# The minimal function: expectations and bounds

**Conventions.** $N$ equal point atoms lie in the primitive cell, and $E_{\mathbf H}=N^{-1/2}\sum_j e^{2\pi i\mathbf H\cdot\mathbf r_j}=|E_{\mathbf H}|e^{i\varphi_{\mathbf H}}$. For a triplet of distinct reflections, unrelated by symmetry,

$$\Phi=\varphi_{\mathbf H}+\varphi_{\mathbf K}+\varphi_{-\mathbf H-\mathbf K},\qquad g=|E_{\mathbf H}E_{\mathbf K}E_{\mathbf H+\mathbf K}|>0,\qquad \kappa=\frac{2g}{\sqrt N}.$$

$I_n$ is the modified Bessel function of the first kind, and $t(\kappa)=I_1(\kappa)/I_0(\kappa)$. The minimal function is

$$R=\frac{\sum\kappa\,[\cos\Phi-t(\kappa)]^2}{\sum\kappa},$$

summed over triplets. An overbar is an expectation over phases at given moduli; $\langle X\rangle=\sum\kappa X/\sum\kappa$ is the weighted mean over triplets. The minimal principle seeks the least $R$ among phase sets calculated from $N$-atom trial structures.

**Premise for Problems 1–4.** The atoms have independent, uniformly distributed positions, with no inversion centre. To lowest order in $N^{-1/2}$ in the exponent, the true triplet phase follows the Cochran distribution

$$P(\Phi)=\frac{e^{\kappa\cos\Phi}}{2\pi I_0(\kappa)},\qquad 0\le\Phi<2\pi.$$

## Problem 1. Moments of the cosine

Find $\overline{\cos\Phi}$ and $\overline{\cos^2\Phi}$ for true phases.

**Solution.** For integer $n$,

$$I_n(\kappa)=\frac1{2\pi}\int_0^{2\pi}e^{\kappa\cos\Phi}\cos n\Phi\,d\Phi .$$

Hence $\overline{\cos n\Phi}=I_n/I_0$. With $\cos^2\Phi=\tfrac12(1+\cos2\Phi)$,

$$\overline{\cos\Phi}=t,\qquad \overline{\cos^2\Phi}=\frac12+\frac{I_2}{2I_0}.$$

## Problem 2. Expectations of $R$

(a) Which constant $c$ minimises $\overline{(\cos\Phi-c)^2}$ for true phases? (b) Find $\overline R$ for true phases and for independent, uniformly random phases.

**Solution.** (a) Expanding about the mean,

$$\overline{(\cos\Phi-c)^2}=\overline{\cos^2\Phi}-t^2+(c-t)^2 .$$

The minimum is at $c=t$, the target used in $R$.

(b) The moduli fix the weights $\kappa$, so expectations add term by term, even when triplets share reflections. At $c=t$,

$$\overline R_{\rm true}=\frac12+\left\langle\frac{I_2}{2I_0}-t^2\right\rangle .$$

A sum of three independent uniform phases is uniform modulo $2\pi$. Then $\overline{\cos\Phi}=0$, $\overline{\cos^2\Phi}=\tfrac12$, and

$$\overline R_{\rm rand}=\frac12+\langle t^2\rangle .$$

Since $t>0$ for $\kappa>0$, the random value lies above $\tfrac12$. The sign of the true bracket needs a Bessel inequality.

## Problem 3. A Bessel inequality

Show that $\tfrac12t^2<I_2/I_0<t^2$ for $\kappa>0$.

**Solution.** Multiply the power series $I_\mu(\kappa)=\sum_j(\kappa/2)^{2j+\mu}/[j!\,(j+\mu)!]$ and sum each coefficient with Vandermonde's identity:

$$I_\mu I_\nu=\sum_{m=0}^{\infty}\binom{2m+\mu+\nu}{m}\frac{(\kappa/2)^{2m+\mu+\nu}}{(m+\mu)!\,(m+\nu)!}.$$

The products $I_1^2$ and $I_0I_2$ contain the same powers. The ratio of their coefficients is

$$\frac{m!\,(m+2)!}{[(m+1)!]^2}=\frac{m+2}{m+1}.$$

It equals 2 at $m=0$ and lies strictly between 1 and 2 for $m\ge1$. All coefficients are positive, so

$$I_0I_2<I_1^2<2I_0I_2 .$$

Division by $I_0^2$ gives the claim.

## Problem 4. Bounds and the closing gap

Bound $\overline R_{\rm true}$ and the gap $G=\overline R_{\rm rand}-\overline R_{\rm true}$. Find how $G$ behaves as $N\to\infty$ with a fixed finite set of triplets and fixed moduli.

**Solution.** Problem 3 puts $I_2/(2I_0)$ between $t^2/4$ and $t^2/2$. Therefore

$$\frac12-\frac34\langle t^2\rangle<\overline R_{\rm true}<\frac12-\frac12\langle t^2\rangle<\frac12<\overline R_{\rm rand}.$$

The gap is

$$G=\left\langle2t^2-\frac{I_2}{2I_0}\right\rangle,\qquad \frac32\langle t^2\rangle<G<\frac74\langle t^2\rangle .$$

The recurrence $I_0-I_2=2I_1/\kappa$ gives $I_2/I_0=1-2t/\kappa$. This is positive, so $t<\kappa/2$. With $\kappa^2=4g^2/N$,

$$G<\frac7{16}\langle\kappa^2\rangle=\frac{7}{4N}\langle g^2\rangle,\qquad \langle g^2\rangle=\frac{\sum g^3}{\sum g}.$$

The last mean does not depend on $N$, so $G\to0$. For $\kappa\to0$, $t/\kappa\to\tfrac12$ and $I_2/(\kappa^2I_0)\to\tfrac18$, which gives

$$NG\to\tfrac74\langle g^2\rangle .$$

The gap closes as $1/N$.

## Problem 5. Structures with an inversion centre

Put the origin on an inversion centre. The atoms now form $N/2$ inversion pairs with independent, uniformly distributed pair positions. Each $E$ is real, so $\cos\Phi=\pm1$. To the same order as before, the Cochran–Woolfson sign probabilities are

$$P_\pm=\frac{e^{\pm\kappa/2}}{e^{\kappa/2}+e^{-\kappa/2}} .$$

Find the expectations of $R$ with a general target $c(\kappa)>0$ in place of $t$.

**Solution.** Write $\tau=\tanh(\kappa/2)$. Then $\overline{\cos\Phi}=P_+-P_-=\tau$ and $\cos^2\Phi=1$, so

$$\overline R_{\rm true}=1+\langle c^2\rangle-2\langle c\tau\rangle,\qquad \overline R_{\rm rand}=1+\langle c^2\rangle,$$

where random now means independent signs of equal probability. The gap is $2\langle c\tau\rangle>0$.

- With $c=t$, the original $R$, the gap is $2\langle t\tau\rangle$.
- The true expectation is least at $c=\tau$. The two values are then $1-\langle\tau^2\rangle$ and $1+\langle\tau^2\rangle$, on either side of 1 instead of $\tfrac12$.

Both $t$ and $\tau$ are below $\kappa/2$, so for either target the gap is below $\tfrac12\langle\kappa^2\rangle=2\langle g^2\rangle/N$ and again closes.

If every sign is positive, $R=\langle(1-c)^2\rangle=1+\langle c^2\rangle-2\langle c\rangle$. Since $\tau<1$, this is below $\overline R_{\rm true}$. A low $R$ among unrestricted phases therefore does not identify the true set; the principle needs its restriction to $N$-atom structures.

## Problem 6. Orthorhombic S$_8$

The primitive cell holds 32 sulfur atoms, that is, four S$_8$ molecules. Model them as equal point atoms with an assumed inversion centre and the random pair positions of Problem 5. Take three triplets with assumed products $g=$ 3, 6 and 9. Evaluate $\overline R$. Compare with the same number of atoms without an inversion centre, and with a cell of 512 atoms at the same $g$.

**Solution.** For $N=$ 32, $\kappa=2g/\sqrt N$ gives:

| $g$ | $\kappa$ | $t=I_1/I_0$ | $\tau=\tanh(\kappa/2)$ |
|---|---|---|---|
| 3 | 1.06 | 0.467 | 0.486 |
| 6 | 2.12 | 0.717 | 0.786 |
| 9 | 3.18 | 0.823 | 0.920 |

The weighted means are $\langle t^2\rangle=$ 0.546, $\langle I_2/I_0\rangle=$ 0.369, $\langle t\tau\rangle=$ 0.604 and $\langle\tau^2\rangle=$ 0.669. Problems 2 and 5 then give:

| $N$ | Inversion centre | Target | $\overline R_{\rm true}$ | $\overline R_{\rm rand}$ | Gap |
|---|---|---|---|---|---|
| 32 | yes | $t$ | 0.338 | 1.55 | 1.21 |
| 32 | yes | $\tau$ | 0.331 | 1.67 | 1.34 |
| 32 | no | $t$ | 0.139 | 1.05 | 0.907 |
| 512 | yes | $t$ | 0.903 | 1.09 | 0.190 |
| 512 | yes | $\tau$ | 0.903 | 1.10 | 0.193 |
| 512 | no | $t$ | 0.431 | 0.593 | 0.162 |

For the S$_8$ model, the original minimal function has expectation 0.338 for true signs and 1.55 for random signs. Without the inversion centre the values are 0.139 and 1.05, on either side of $\tfrac12$ as Problem 4 requires.

The larger cell narrows all three gaps. With an inversion centre and target $t$, its true expectation is 0.903, above $\tfrac12$. The bound $\overline R_{\rm true}<\tfrac12$ thus belongs to the premise of Problems 1–4, while the order $\overline R_{\rm true}<\overline R_{\rm rand}$ holds under both symmetry premises. These numbers are the model's, since they rest on the assumed $g$ and random positions.

The number of atoms $N$ is varied in the plot of $\overline R_{\rm true}$ and $\overline R_{\rm rand}$ with target $t$, while the three products stay fixed at $g=$ 3, 6 and 9. As $N$ grows, each pair of curves closes, towards $\tfrac12$ without an inversion centre and towards 1 with one. The true expectation crosses $\tfrac12$ only when the inversion centre is present.

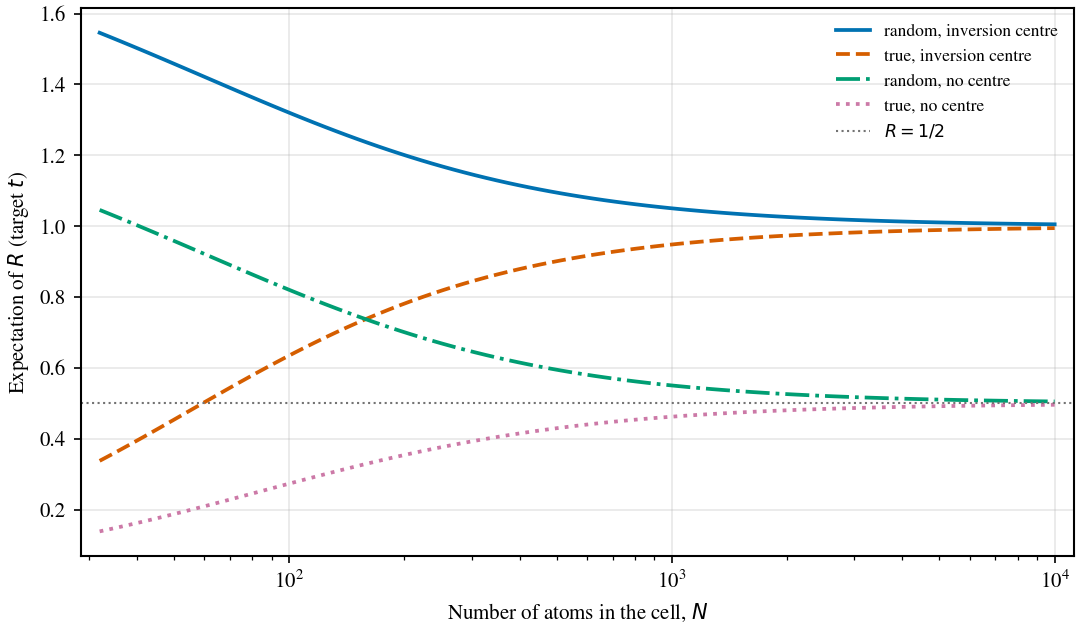

